The spherical core in the ionic Hellmann–Feynman force of full-potential KKR

PROBLEM

In the full-potential Korringa–Kohn–Rostoker (KKR) method the ionic force formula is evaluated with a spherical core density.

(a) Derive the formula and show where this assumption enters.
(b) Evaluate it for a core in a uniform field, and compare it with the force on the bare nucleus.
(c) Derive the first correction when the core is allowed to polarise.
(d) Check the correction on a solvable case.
(e) Find its size for a model of the size misfit of Zr and Pd impurities in Cu.

CONVENTIONS AND PREMISES

Every potential is the potential energy of an electron, n is a number density, and e² is the squared elementary charge divided by 4πε₀. The nucleus considered has atomic number Z and position R, and r is measured from it. The Madelung potential V_M comes from all charges other than this nucleus, its own core electrons included. With the exchange-correlation potential V_xc, the effective potential is

V_eff = −Ze²/r + V_M + V_xc.

P1. The nuclei are classical point charges. The electrons are in a self-consistent, non-magnetic Kohn–Sham state in the local density approximation.

P2. The angular-momentum expansion of the KKR Green function is converged, so the valence states solve the Kohn–Sham equation in the full potential.

P3. Each core consists of closed shells holding N_c electrons. Its levels lie below all others, and its orbitals vanish outside the atom's cell. The ionic charge number is Z_v = Z − N_c.

P4. From part (b) on, the non-spherical part of V_eff in the region of the core is g·r, with g = ∇V_M(0). The polarisability of a core does not depend on the positions of the atoms.

SOLUTION

(a) Where the spherical core enters

Treat the potential V and the density n as independent variables of the energy

E = S_v[V] + Σ S_c[V] − ∫ nV d³r + E_es[n; R] + E_xc[n].   (1)

Here S_v and S_c are the sums of the occupied valence and core eigenvalues in the potential V, and Σ runs over the atoms. E_es is the electrostatic energy of electrons and nuclei, and E_xc is the exchange-correlation energy.

The functional derivative of an eigenvalue sum with respect to V is the density of its states. Stationarity in V therefore gives n = n_v + n_c, and stationarity in n gives V = V_eff. At the stationary point the force is minus the explicit derivative of E with respect to R.

By P2, S_v depends on V and not on the centres of the angular-momentum expansion, so no basis-set (Pulay) term arises. If the core states are also solved in the full potential, the explicit dependence on R lies in E_es alone, where the nucleus has the energy −ZV_M. The force is then F = Z∇V_M(0).

For a bound eigenstate of the Kohn–Sham Hamiltonian H, the expectation value of the commutator [∇, H] = ∇V_eff vanishes. Summing over the core gives ∫ n_c ∇V_eff d³r = 0, so that equally

F = Z∇V_M(0) − ∫ n_c ∇V_eff d³r.   (2)

The assumption enters when S_c[V] in (1) is replaced by S_c[V̄], where V̄ is the average of V over directions about the nucleus. The core density becomes a spherical function n_c⁰(r). Call the stationary value of the modified energy E⁰.

The modified core term depends explicitly on R, because the centre of the average moves with the nucleus. A shift δR changes V̄ by the angular average of δR·∇V, and first-order perturbation theory gives ∂S_c/∂R = ∫ n_c⁰ ∇V d³r. Hence

F⁰ = −∂E⁰/∂R = Z∇V_M(0) − ∫ n_c⁰ ∇V_eff d³r.   (3)

This is the ionic formula, with the potentials of the spherical-core solution. It is minus the gradient of E⁰, so its error F⁰ − F is the gradient of E − E⁰. The integral in (3) need not vanish, since n_c⁰ is not built from eigenstates of V_eff.

Write the l = 1 part of V_eff as v(r)·r̂, with a vector function v and the radial unit vector r̂. Integrate by parts, and use ∇n_c⁰ = r̂ dn_c⁰/dr and the orthogonality of spherical harmonics:

F⁰ = Z∇V_M(0) + (4π/3) ∫ r² (dn_c⁰/dr) v(r) dr,   (4)

with r running from 0 to ∞. The gradient ∇V_M(0) is the slope of the l = 1 part of V_M at the origin. Thus the l = 1 components of the two potentials determine the force.

(b) A core in a uniform field

Under P4, v(r) = gr. A further integration by parts turns the second term of (4) into −N_c g, so

F⁰ = Z_v g.   (5)

The first term alone, which is the force on the bare nucleus, would give Zg. Its excess N_c g does not contain the polarisability, so it does not shrink when the core is made stiffer.

A hydrogen-like orbital shows what the first term lacks. Let one electron occupy the 1s orbital ψ₀ of the potential −Ze²/r, with radius b = a₀/Z, where a₀ is the Bohr radius. For the perturbation gz, with z = r cos θ, the first-order Schrödinger equation is solved by

ψ₁ = −[g/(Ze²)] (br + r²/2) cos θ ψ₀.

The density changes by δn = 2ψ₀ψ₁. Its first moment and its pull on the nucleus are

∫ δn z d³r = −αg/e², with α = 9a₀³/(2Z⁴),

Ze² ∫ δn (z/r³) d³r = −g.

The polarisability volume α falls as Z⁻⁴, while the pull stays at −g for every Z. A spherical core omits this pull from ∇V_M(0), and the integral in (3) restores it.

(c) The first correction

Restore the perturbation g·r in the core eigenvalue sum. The first-order term vanishes by parity. In second order, the terms that connect two core states cancel in pairs, and closed shells respond isotropically. Therefore

S_c[V] − S_c[V̄] = −α|g|²/(2e²),   (6)

α = 2e² Σ_c Σ_m |⟨m|z|c⟩|²/(ε_m − ε_c).

Here c runs over the core spin orbitals of V̄, m runs over all its other states, and ε denotes their energies. By P3, α is positive. Differentiating (6) with respect to g gives the first moment of the change δn_c of the core density:

D = ∫ δn_c r d³r = −αg/e².   (7)

The polarised core also changes the valence density and the potential. Because (1) is stationary in n and V, these changes affect the energy in second order in α. To first order, E − E⁰ is the sum of the terms (6) over all atoms i, evaluated in the spherical-core solution. Eliminating g by (5) gives

E = E⁰ − ½ Σ_i s_i |F⁰_i|², with s = α/(e²Z_v²).   (8)

The coefficient s is a compliance, a length per force.

Define the force-constant matrix of the spherical-core solution by Φ_ij = −∂F⁰_i/∂R_j. It is the matrix of second derivatives of E⁰, so it is symmetric, and it contains the self-consistent response of the valence electrons. Differentiating (8) gives the correction

ΔF_i = F_i − F⁰_i = −Σ_j Φ_ij s_j F⁰_j.   (9)

In matrix form, F = (1 − Φs)F⁰, with s diagonal. Three consequences follow.

First, the error of the ionic formula is proportional to α and vanishes for a rigid core, unlike the error N_c g found in (b).

Second, where all the forces F⁰ vanish, all the corrections vanish too. A fully relaxed structure of E⁰ is an equilibrium of E, with the same energy, to first order in α. This conclusion uses P4, which makes the polarising field proportional to the force.

Third, differentiating (9) at that equilibrium changes the force constants from Φ to Φ − ΦsΦ. The matrix ΦsΦ is positive semidefinite, so core polarisation raises no stiffness.

(d) Check in a rigid background

Place one ion at the displacement X from the centre of a large rigid sphere of uniform electron density n_v. By Poisson's equation, the background contributes the potential W = −w|X + r|²/2 plus a constant, with w = 4πe²n_v/3. P4 holds with g = −wX. Equation (5) gives F⁰ = −Z_v wX, so Φ = Z_v w.

Now evaluate (2) directly with the polarised core. The forces between nucleus and core cancel by Newton's third law, and the electrostatic force of the core on itself is zero. The exchange-correlation term also vanishes: with n_v uniform, n_c∇V_xc is the gradient of a function of n_c that is constant outside the core. What remains is the force of the background,

F = −ZwX + w ∫ n_c (X + r) d³r = Z_v g + wD.

Inserting (7) gives

F = F⁰ [1 − wα/(e²Z_v)] = (1 − Φs)F⁰,

which agrees with (9).

(e) Zr and Pd in Cu

The model is an fcc lattice with central springs of stiffness k between nearest neighbours and an assumed lattice constant a = 3.6 Å. The substitutional impurity is assumed to be bound by the same springs. Its misfit is represented by an outward radial force f on each of its 12 neighbours at the ideal positions. The assumed values are f = 0.5 eV/Å for Zr and 0.2 eV/Å for Pd. With displacements u_i, these forces f_i and unit vectors ê along the bonds,

E⁰ = −Σ_i f_i·u_i + ½k Σ_bonds [ê·(u_i − u_j)]².

A uniform linear strain η of the host stores the energy (3/2)ka²η² per atom, since there are six bonds of length a/√2 per atom. Equating this to ½B(3η)²a³/4, where B is the bulk modulus, gives k = 3Ba/4.

The compiled room-temperature values for Cu listed by Blaschke are C₁₁ = 168.3 GPa and C₁₂ = 121.2 GPa. They give B = (C₁₁ + 2C₁₂)/3 = 136.9 GPa and k = 2.31 eV/Å².

The core is taken to end with the 3p shell for Cu and with the 4p shell for Zr and Pd. The polarisability volumes below are assumed, so the results that follow are the model's.

Cu: Z = 29, N_c = 18, α = 0.05 Å³, s = 2.87 × 10⁻⁵ Å²/eV
Zr: Z = 40, N_c = 36, α = 0.5 Å³, s = 0.00217 Å²/eV
Pd: Z = 46, N_c = 36, α = 0.1 Å³, s = 6.94 × 10⁻⁵ Å²/eV

Forces at the ideal positions. The impurity site has cubic symmetry, so the force on it vanishes and its own polarisability drops out of (9). The correction comes from the 12 Cu cores that carry the force f.

For the 12 bond directions of any site, Σ(ê·u)² = 4|u|², so the diagonal block of Φ is 4k times the unit matrix. It contributes 4kf to the radial component of ΦF⁰ on a first-shell atom. That atom has four neighbours in the same shell, and each connecting bond makes an angle of 60° with the radial lines at both ends. Each such bond adds kf/4, which brings the total to 5kf. Hence

ΔF/f = −5k s_Cu = −0.0331 %.

The outward force is reduced by 0.166 meV/Å around Zr and by 0.0662 meV/Å around Pd. The bare-nucleus formula with the same spherical cores would overestimate it by the fraction N_c/Z_v = 164 %. The ionic formula thus lowers the error by a factor of 4900.

Relaxed positions. The inequality [ê·(u_i − u_j)]² ≤ 2(ê·u_i)² + 2(ê·u_j)², summed over bonds, shows that no eigenvalue of Φ exceeds 8k. The largest compliance is that of Zr, so the norm of Φs is at most 8k s_Zr = 0.0401. This is less than 1, so 1 − Φs is invertible, and F vanishes if and only if F⁰ does. The misfit displacements of all shells are unchanged to first order in α.

Relaxation energy. By (8), polarisation lowers the energy of the ideal configuration by 6s_Cu f² and leaves that of the relaxed one unchanged. The energy gained on relaxation therefore falls by 0.043 meV for Zr and by 0.0069 meV for Pd.

For comparison, move the first shell alone radially by u. Then E⁰ = 12(−fu + 5ku²/2), whose minimum lies 6f²/(5k) below the ideal configuration. This is 130 meV for Zr and 20.8 meV for Pd. Full relaxation gains at least as much, so the relative change of the relaxation energy is at most 5k s_Cu.

Displaced impurity. By (8), the impurity's polarisability enters once a force acts on the impurity. Move the impurity by u from the relaxed structure and hold the other atoms fixed. It feels the force −4ku, and each neighbour feels k(ê·u)ê. Equation (8) gives the energy change

½ [4k − 16k²s_imp − 4k²s_Cu] |u|²,

where s_imp is the compliance of the impurity. The restoring stiffness 4k falls by the fraction 4k s_imp + k s_Cu, which is 2.01 % for Zr and 0.0707 % for Pd. The Zr value is more than ten times the Pd value, because its assumed α is larger and its Z_v is smaller.

The plot below shows the fraction 4k s_imp + k s_Cu against the polarisability volume of the impurity core, with k = 2.31 eV/Å² and the Cu value α = 0.05 Å³ held fixed and the assumed values for Zr and Pd marked. As the impurity core becomes rigid, both curves approach the contribution of the Cu neighbours, k s_Cu = 0.0066 %. The impurity's own term grows in proportion to α/Z_v², so at equal α it is 6.25 times as large for Zr as for Pd.

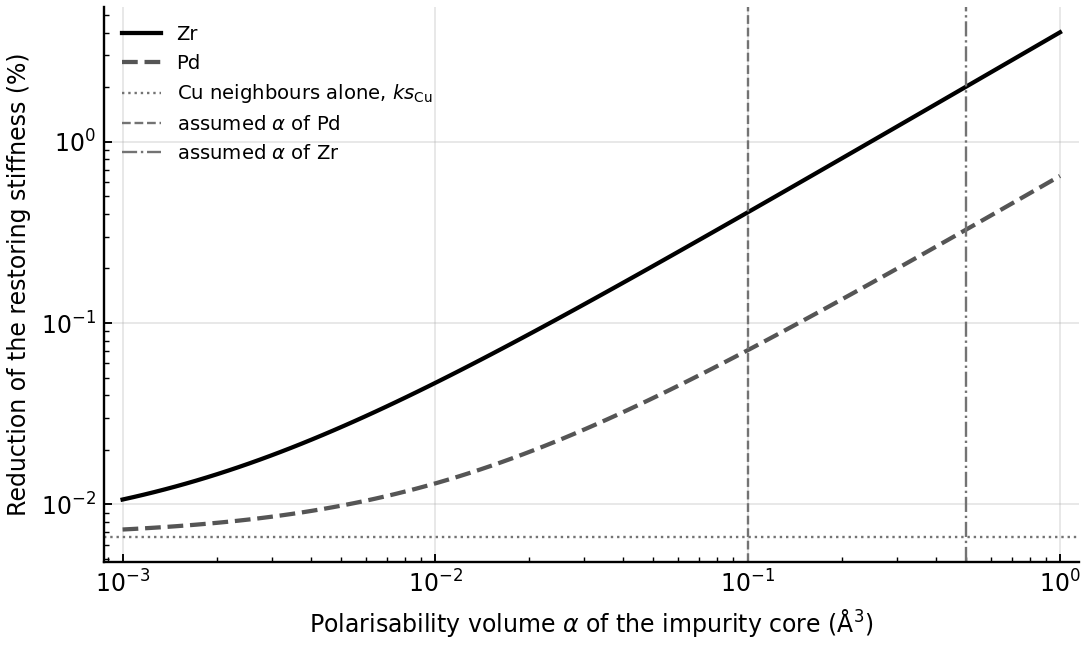

Under P1–P4 and to first order in α, the spherical core therefore leaves the relaxed geometry of the model unchanged. Dropping it reduces the misfit forces on the first shell by 0.0331 % for either impurity, and the restoring force on a displaced Zr ion by 2.01 %.